# Counting configuration state functions: three electrons in three orbitals, and the d⁵ shell of Fe³⁺

For $N$ electrons in $n$ spatial orbitals, the number of configuration state functions (CSFs) of total spin $S$ is given by the Weyl–Paldus formula

$$
W(n,N,S)=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}. \tag{1}
$$

We construct the CSFs of three electrons in three orbitals, derive Eq. (1) for general $n$ and $N$ by the same steps, and apply it to the five 3d electrons of Fe³⁺.

## Conventions

The orbitals $p=1,\dots,n$ are orthonormal, and the same orbitals serve for both spin directions, $\alpha$ (up) and $\beta$ (down). Every occupation allowed by the Pauli principle is included, and no spatial symmetry is imposed. The spin satisfies $0\le S\le\tfrac12\min(N,2n-N)$, with $N/2-S$ an integer. A binomial coefficient is zero when its lower index is negative or exceeds its upper index.

In units of $\hbar$, the spin operators are

$$
\hat S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta},\qquad
\hat S_-=\hat S_+^\dagger,\qquad
\hat S_z=\frac12\sum_p\left(a^\dagger_{p\alpha}a_{p\alpha}-a^\dagger_{p\beta}a_{p\beta}\right),
$$

$$
\hat S^2=\hat S_-\hat S_+ +\hat S_z(\hat S_z+1). \tag{2}
$$

The eigenvalues of $\hat S^2$ and $\hat S_z$ are $S(S+1)$ and $M$.

A **determinant** is a product of creation operators acting on the vacuum, written from left to right in order of increasing $p$, with $\alpha$ before $\beta$ within an orbital. We label it by one symbol per orbital, taken from $0,\alpha,\beta,2$. For example,

$$
\lvert 2\alpha0\rangle=a^\dagger_{1\alpha}a^\dagger_{1\beta}a^\dagger_{2\alpha}\lvert\text{vac}\rangle .
$$

Each term of $\hat S_+$ contains two fermion operators, so it commutes with the creation operators of all other orbitals. It gives zero on an empty orbital, on an $\alpha$ orbital and on a doubly occupied orbital. This yields the **flip rule**: $\hat S_+$ turns a determinant into the sum, with plus signs, of all determinants obtained by changing one symbol $\beta$ into $\alpha$. The operator $\hat S_-$ does the reverse.

A **configuration** is a list of orbital occupation numbers, each 0, 1 or 2. If $d$ orbitals are doubly occupied, then $k=N-2d$ are singly occupied, and we call these open. The spin operators leave the configuration unchanged, so $\hat S^2$ can be diagonalised within each configuration separately.

A **CSF** is a member of an orthonormal basis of functions that have a definite configuration, a definite $S$ and a definite $M$. The number $W$ counts the CSFs of spin $S$ at one fixed $M$, so each multiplet of $2S+1$ states is counted once.

## The smallest model: three electrons in three orbitals

By the addition of angular momenta, a configuration with no open orbital carries one singlet, one with a single open orbital carries one doublet, and one with two open orbitals carries one singlet and one triplet. A configuration that carries the same $S$ twice therefore needs $k\ge3$, which requires $N\ge3$ and $n\ge3$. We take $n=N=3$.

There are $\binom63=20$ determinants. Reversing all spins pairs those of negative $M$ with those of positive $M$, so we list the latter.

| Occupations | $d$ | $k$ | Configurations | Determinants with $M=1/2$ | Determinants with $M=3/2$ |
|---|---|---|---|---|---|
| (1,1,1) | 0 | 3 | 1 | 3 | 1 |
| (2,1,0) and its permutations | 1 | 1 | 6 | 6 | 0 |
| Total | | | 7 | 9 | 1 |

### One open orbital

The determinants with $d=1$ and $M=1/2$ are

$$
\lvert2\alpha0\rangle,\quad\lvert20\alpha\rangle,\quad\lvert\alpha20\rangle,\quad\lvert02\alpha\rangle,\quad\lvert\alpha02\rangle,\quad\lvert0\alpha2\rangle .
$$

None contains the symbol $\beta$, so $\hat S_+$ annihilates each of them. Equation (2) then gives $S(S+1)=\tfrac12\cdot\tfrac32=\tfrac34$. Each of these determinants is a doublet CSF by itself.

### Three open orbitals

At $M=3/2$ the single determinant $\lvert\alpha\alpha\alpha\rangle$ is annihilated by $\hat S_+$ and is a quartet. At $M=1/2$ the basis is

$$
u_1=\lvert\beta\alpha\alpha\rangle,\qquad u_2=\lvert\alpha\beta\alpha\rangle,\qquad u_3=\lvert\alpha\alpha\beta\rangle .
$$

The flip rule gives $\hat S_+u_i=\lvert\alpha\alpha\alpha\rangle$ for each $i$, and $\hat S_-\lvert\alpha\alpha\alpha\rangle=u_1+u_2+u_3$. Let $J_m$ be the $m\times m$ matrix with all entries equal to 1, and $I_m$ the unit matrix. In this basis Eq. (2) becomes

$$
\mathbf S^2=J_3+\tfrac34 I_3=
\begin{pmatrix}7/4&1&1\\1&7/4&1\\1&1&7/4\end{pmatrix}. \tag{3}
$$

The matrix $J_m$ has the eigenvalue $m$ on the vector with equal components. It has the eigenvalue 0 on the $(m-1)$-dimensional space of vectors whose components sum to zero. The eigenvalues of Eq. (3) are therefore $15/4$, $3/4$ and $3/4$, and an orthonormal set of eigenvectors is

$$
\begin{aligned}
\Phi_Q&=\frac{u_1+u_2+u_3}{\sqrt3}, & S&=\tfrac32,\\
\Phi_1&=\frac{u_2-u_1}{\sqrt2}, & S&=\tfrac12,\\
\Phi_2&=\frac{2u_3-u_1-u_2}{\sqrt6}, & S&=\tfrac12 .
\end{aligned}
$$

The function $\Phi_Q$ is proportional to $\hat S_-\lvert\alpha\alpha\alpha\rangle$, so it belongs to the quartet already found. The spins in orbitals 1 and 2 form a singlet in $\Phi_1$ and a triplet in $\Phi_2$. A unitary mixing of $\Phi_1$ and $\Phi_2$ gives another valid pair of CSFs and leaves their number unchanged.

The determinants $u_1$, $u_2$ and $u_3$ have no definite $S$. For instance, $u_3=(\Phi_Q+\sqrt2\,\Phi_2)/\sqrt3$ has quartet weight $1/3$ and doublet weight $2/3$.

### Three ways to the same count

1. **Add the configurations.** The configuration with $d=0$ supplies 2 doublets, and those with $d=1$ supply 6. The total is 8.
2. **Subtract determinant counts.** By Eq. (2), the doublets at $M=1/2$ are the vectors annihilated by $\hat S_+$. This operator maps the $M=1/2$ space onto the $M=3/2$ space, so its kernel has dimension $9-1=8$.
3. **Evaluate Eq. (1).** It gives $W(3,3,\tfrac12)=\tfrac24\binom41\binom43=8$.

For the quartet, Eq. (1) gives $W(3,3,\tfrac32)=\tfrac44\binom40\binom44=1$, in agreement with the construction. The multiplets hold $2\times8+4\times1=20$ states, which is the number of determinants.

## The general count

### The subtraction rule

A finite-dimensional space that is closed under the spin operators decomposes into spin multiplets. A multiplet of spin $S'$ has one state at each $M=-S',\dots,S'$. The states at $M=S$ thus number as many as the multiplets with $S'\ge S$, and those at $M=S+1$ as many as the multiplets with $S'\ge S+1$. The number of multiplets of spin $S$ is the difference of these two dimensions.

Apply this first to the whole $N$-electron space. A determinant of given $M$ is fixed by choosing $N/2+M$ orbitals for the $\alpha$ electrons and, independently, $N/2-M$ orbitals for the $\beta$ electrons. With $D(M)$ the number of determinants,

$$
D(M)=\binom{n}{N/2+M}\binom{n}{N/2-M},\qquad W=D(S)-D(S+1). \tag{4}
$$

Apply it next to one configuration with $k$ open orbitals. At projection $M$, a determinant is fixed by choosing which $k/2-M$ of them carry $\beta$. The configuration therefore supplies

$$
f(k,S)=\binom{k}{k/2-S}-\binom{k}{k/2-S-1} \tag{5}
$$

CSFs of spin $S$. The values $f(3,\tfrac12)=2$ and $f(3,\tfrac32)=1$ are the multiplicities of the eigenvalues of Eq. (3).

### The sum over doubly occupied orbitals

A configuration is fixed by choosing $d$ doubly occupied orbitals out of $n$, and then $N-2d$ open orbitals out of the remaining $n-d$. Hence

$$
W=\sum_{d=\max(0,\,N-n)}^{N/2-S}\binom nd\binom{n-d}{N-2d}\,f(N-2d,S). \tag{6}
$$

The lower limit ensures that the $N-d$ occupied orbitals fit into the $n$ available. The upper limit is the condition $k\ge2S$.

To carry out the sum, put $a=N/2+S$ and $b=N/2-S$, so that $k=a+b-2d$ and $k/2-S=b-d$. The first binomial of Eq. (5) contributes the term

$$
\begin{aligned}
\binom nd\binom{n-d}{a+b-2d}\binom{a+b-2d}{b-d}
&=\frac{n!}{d!\,(a-d)!\,(b-d)!\,(n-a-b+d)!}\\
&=\binom na\binom ad\binom{n-a}{b-d}.
\end{aligned}
$$

The four factorials in the denominator belong to the orbitals labelled $2$, $\alpha$, $\beta$ and $0$. Vandermonde's identity,

$$
\sum_d\binom ad\binom{n-a}{b-d}=\binom nb ,
$$

turns the sum of these terms into $\binom na\binom nb=D(S)$.

The second binomial of Eq. (5) gives the same expression with $(a,b)$ replaced by $(a+1,b-1)$, and its sum is $\binom n{a+1}\binom n{b-1}=D(S+1)$. If $b=0$ or $a=n$, every term of this second sum vanishes, and so does $D(S+1)$. Equation (6) therefore equals Eq. (4).

### The product form

Write the four binomials of $D(S)-D(S+1)$ with upper index $n+1$:

$$
\binom na=\frac{a+1}{n+1}\binom{n+1}{a+1},\qquad
\binom nb=\frac{n+1-b}{n+1}\binom{n+1}{b},
$$

$$
\binom n{a+1}=\frac{n-a}{n+1}\binom{n+1}{a+1},\qquad
\binom n{b-1}=\frac{b}{n+1}\binom{n+1}{b}.
$$

Then

$$
W=\frac{(a+1)(n+1-b)-b(n-a)}{(n+1)^2}\binom{n+1}{b}\binom{n+1}{a+1}.
$$

The numerator equals $(n+1)(a-b+1)$, and $a-b+1=2S+1$. This proves Eq. (1) under the stated conventions.

## The d⁵ shell of Fe³⁺

We model Fe³⁺ as 5 electrons in the 5 orbitals of the 3d shell, with all inner orbitals held doubly occupied. By the flip rule the inner orbitals contribute nothing to the spin operators, so $n=N=5$ and $S=\tfrac12,\tfrac32,\tfrac52$.

The terms of Eq. (6) are listed below as the number of configurations times $f(k,S)$.

| $d$ | $k$ | Configurations | Doublets | Quartets | Sextets |
|---|---|---|---|---|---|
| 0 | 5 | 1 | 1 × 5 | 1 × 4 | 1 × 1 |
| 1 | 3 | 20 | 20 × 2 | 20 × 1 | 0 |
| 2 | 1 | 30 | 30 × 1 | 0 | 0 |
| Total | | 51 | 75 | 24 | 1 |

The small model solves the last two rows. For $d=2$, each determinant is a doublet. For $d=1$, the symbols $2$ and $0$ take no part in the flips, so each configuration has the matrix of Eq. (3) at $M=1/2$. One of its doublets is $(\lvert2\alpha\beta\alpha0\rangle-\lvert2\beta\alpha\alpha0\rangle)/\sqrt2$, a copy of $\Phi_1$.

The row $d=0$ can also be diagonalised in closed form. Label its 10 determinants at $M=1/2$ by the pair of orbitals that carry $\beta$, and its five determinants at $M=3/2$ by the single such orbital. The matrix $B$ of $\hat S_+$ between them has the entry 1 where the single orbital belongs to the pair, and 0 elsewhere. Each orbital lies in four pairs, and two different orbitals lie together in one pair, so

$$
BB^{\mathsf T}=3I_5+J_5 .
$$

This matrix has the eigenvalue 8 once and the eigenvalue 3 four times. The matrix $B^{\mathsf T}B$ of $\hat S_-\hat S_+$ has the same nonzero eigenvalues, together with five zeros. Adding $3/4$ according to Eq. (2) gives $35/4$ once, $15/4$ four times and $3/4$ five times. These are the one sextet, four quartets and five doublets of the first row.

Equations (4) and (1) reproduce the totals:

| $S$ | $D(S)$ | $D(S+1)$ | Difference | Eq. (1) |
|---|---|---|---|---|
| $1/2$ | 100 | 25 | 75 | $\tfrac26\binom62\binom64$ = 75 |
| $3/2$ | 25 | 1 | 24 | $\tfrac46\binom61\binom65$ = 24 |
| $5/2$ | 1 | 0 | 1 | $\tfrac66\binom60\binom66$ = 1 |

Weighting each multiplet by $2S+1$ recovers the number of ways to place five electrons in ten spin orbitals:

$$
2\times75+4\times24+6\times1=252=\binom{10}{5}.
$$

### Consequence for a spin-free Hamiltonian

Let a Hamiltonian act within this shell and commute with $\hat S_z$ and $\hat S_\pm$. It has no matrix elements between different $S$ or different $M$. If the CSFs of each multiplet are generated from one another by $\hat S_-$, its blocks of equal $S$ and different $M$ are identical.

The eigenvalue problem of dimension 252 then reduces to three problems, of dimensions 75, 24 and 1. The shell has at most 100 distinct energies. Since the sextet block has dimension one, $\lvert\alpha\alpha\alpha\alpha\alpha\rangle$ is an eigenstate of every such Hamiltonian.

Compared with the number $\binom{2n}{n}$ of all determinants of a half-filled set of orbitals, $N=n$, the doublet block is smaller by a factor of 3.4 for Fe³⁺ and of 9.5 at $n=15$. The plot shows the determinant count together with Eq. (1) for $S=\tfrac12,\tfrac32,\tfrac52$; only odd $n$ give actual counts, and the curves interpolate between them. The quartet and sextet blocks gain on the doublet block as $n$ increases, and all three grow roughly exponentially despite the reduction by spin.

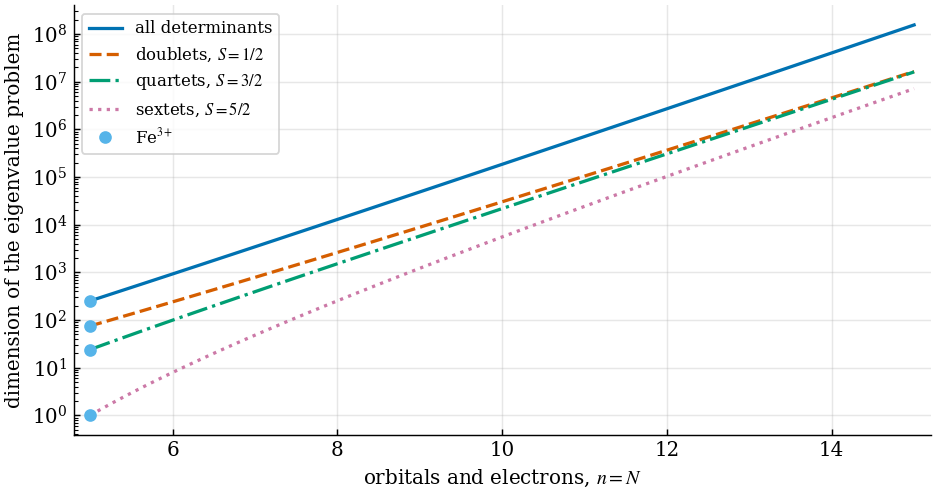

